## Detuning response of a $2\pi$ sech rotation

A model InAs dot holds one heavy hole, with degenerate spin states $|\Uparrow\rangle,|\Downarrow\rangle$ along the optical axis $z$. A circularly polarised pulse couples $|\Uparrow\rangle$ alone to one trion state. Decay is omitted and the rotating-wave approximation is made. Let $\Delta=\omega_0-\omega_L$ be the transition frequency minus the laser frequency, and let the Rabi frequency be $\Omega(t)=2s\,\mathrm{sech}(st)$, whose area is $\int\Omega\,dt=2\pi$.

**Question.** The bandwidth is assumed to be $\hbar s=$ 0.4 meV, and the initial detuning is $\hbar\Delta_0=$ 0.4 meV. The laser frequency is then shifted at fixed envelope, so that $\hbar\Delta$ changes by 0.04, 0.40, -0.40 or -0.80 meV. How does the spin rotation respond?

### The rotation

In the frame that rotates with the laser, the amplitudes $h$ of $|\Uparrow\rangle$ and $u$ of the trion obey

$$i\dot h=\tfrac{\Omega}{2}u,\qquad i\dot u=\Delta\,u+\tfrac{\Omega}{2}h .$$

For $h(-\infty)=1$ and $u(-\infty)=0$ the solution, confirmed by substitution, is

$$h=\frac{i\Delta/s-\tanh st}{1+i\Delta/s},\qquad u=\frac{-i\,\mathrm{sech}\,st}{1+i\Delta/s}.$$

Since $u(\infty)=0$, all trion population returns for every real $\Delta$. The hole amplitude ends as

$$h(\infty)=\frac{i\Delta/s-1}{i\Delta/s+1}=e^{i\varphi},\qquad \varphi=\pi-2\arctan\frac{\Delta}{s}.$$

This continuous branch equals $2\arctan(s/\Delta)$ modulo $2\pi$ for $\Delta\neq0$, and gives $\varphi=\pi$ on resonance. The state $|\Downarrow\rangle$ acquires no phase, so the spin undergoes

$$U=\mathrm{diag}(e^{i\varphi},1)=e^{i\varphi/2}e^{i\varphi\sigma_z/2}.$$

With $R_z(\theta)=e^{-i\theta\sigma_z/2}$, this is a rotation by $\theta=-\varphi$ about $z$, up to a global phase.

### Prediction by reasoning

Let $\psi=(h,u)^T$. The amplitude equations give

$$\partial_t(\psi^\dagger\partial_\Delta\psi)=-i|u|^2 .$$

The initial state does not depend on $\Delta$, and the final state is $(e^{i\varphi},0)^T$. Integration over time therefore yields

$$\frac{d\varphi}{d\Delta}=-T,\qquad T(\Delta)=\int_{-\infty}^{\infty}|u|^2dt=\frac{2s}{s^2+\Delta^2}.$$

The phase falls with detuning at a rate equal to the time spent in the trion. This fixes the signs: raising $\Delta$ lowers $\varphi$, and lowering $\Delta$ raises it.

The sizes are bounded by the linear estimate $-T(\Delta_0)\,\delta\Delta$, where $T(\Delta_0)=$ 1.65 ps. Because $T$ falls as $|\Delta|$ grows, an upward step from $\Delta_0>0$ changes $\varphi$ by less than this estimate. A downward step that ends no lower than $-\Delta_0$ stays where $T\ge T(\Delta_0)$, and changes $\varphi$ by more.

### Calculation

The initial phase is $\varphi_0=$ 90.0°. The closed form for $\varphi$ gives:

| Change of $\hbar\Delta$ (meV) | Linear estimate of $\delta\varphi$ (°) | Calculated $\delta\varphi$ (°) | New $\varphi$ (°) |
|---|---|---|---|
| 0.04 | -5.7 | -5.5 | 84.5 |
| 0.40 | -57.3 | -36.9 | 53.1 |
| -0.40 | 57.3 | 90.0 | 180.0 |
| -0.80 | 114.6 | 180.0 | 270.0 |

All four signs and bounds agree with the reasoning. The second and third changes are equal and opposite in detuning, yet the step towards resonance alters the phase more. The fourth reverses the sign of $\Delta$: its final phase is equivalent to $-\varphi_0$ modulo $2\pi$, so the initial quarter turn becomes a quarter turn in the opposite sense.

The phase falls most steeply at resonance and lies above its tangent on both sides of $\Delta_0$, so the linear estimate overstates the fall for upward steps and understates the rise for downward ones. The plot shows the closed form of $\varphi$ and this linear estimate against $\hbar\Delta$, with the bandwidth fixed at $\hbar s=$ 0.4 meV and the initial detuning $\hbar\Delta_0=$ 0.4 meV marked.

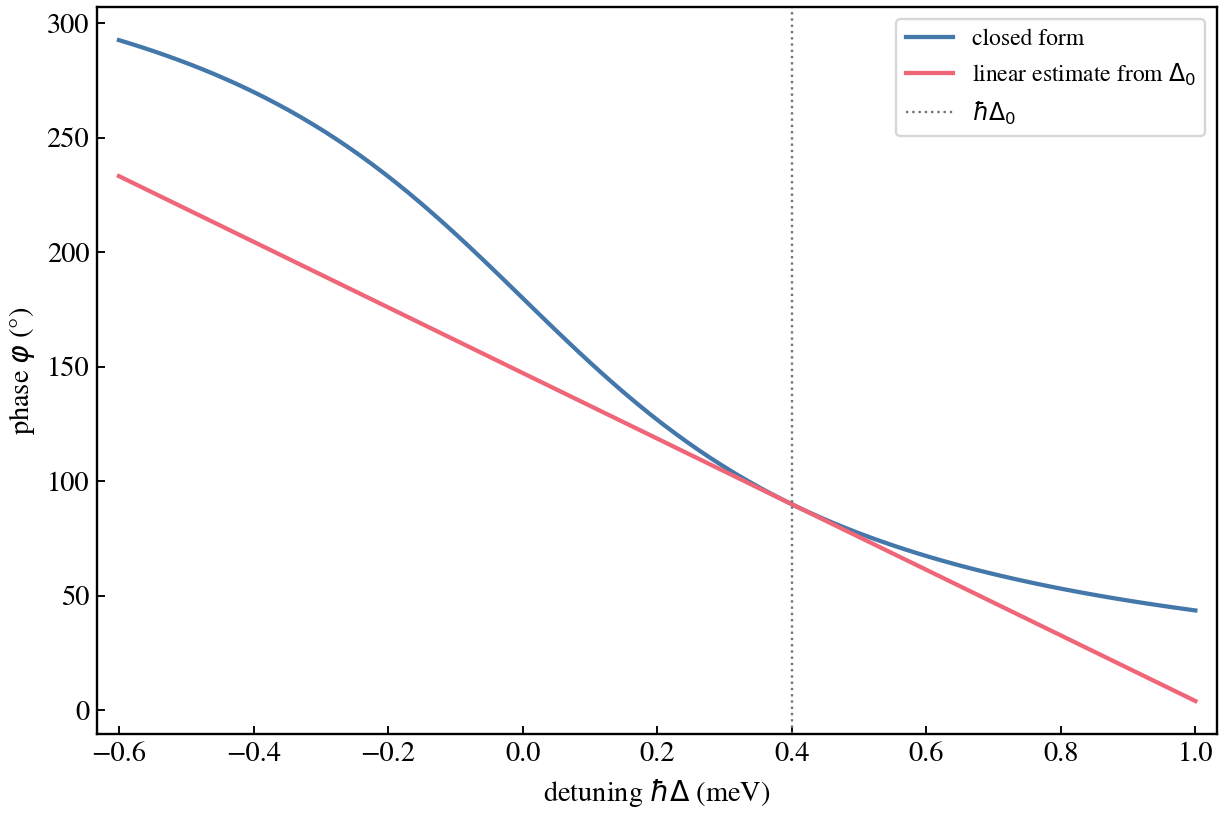

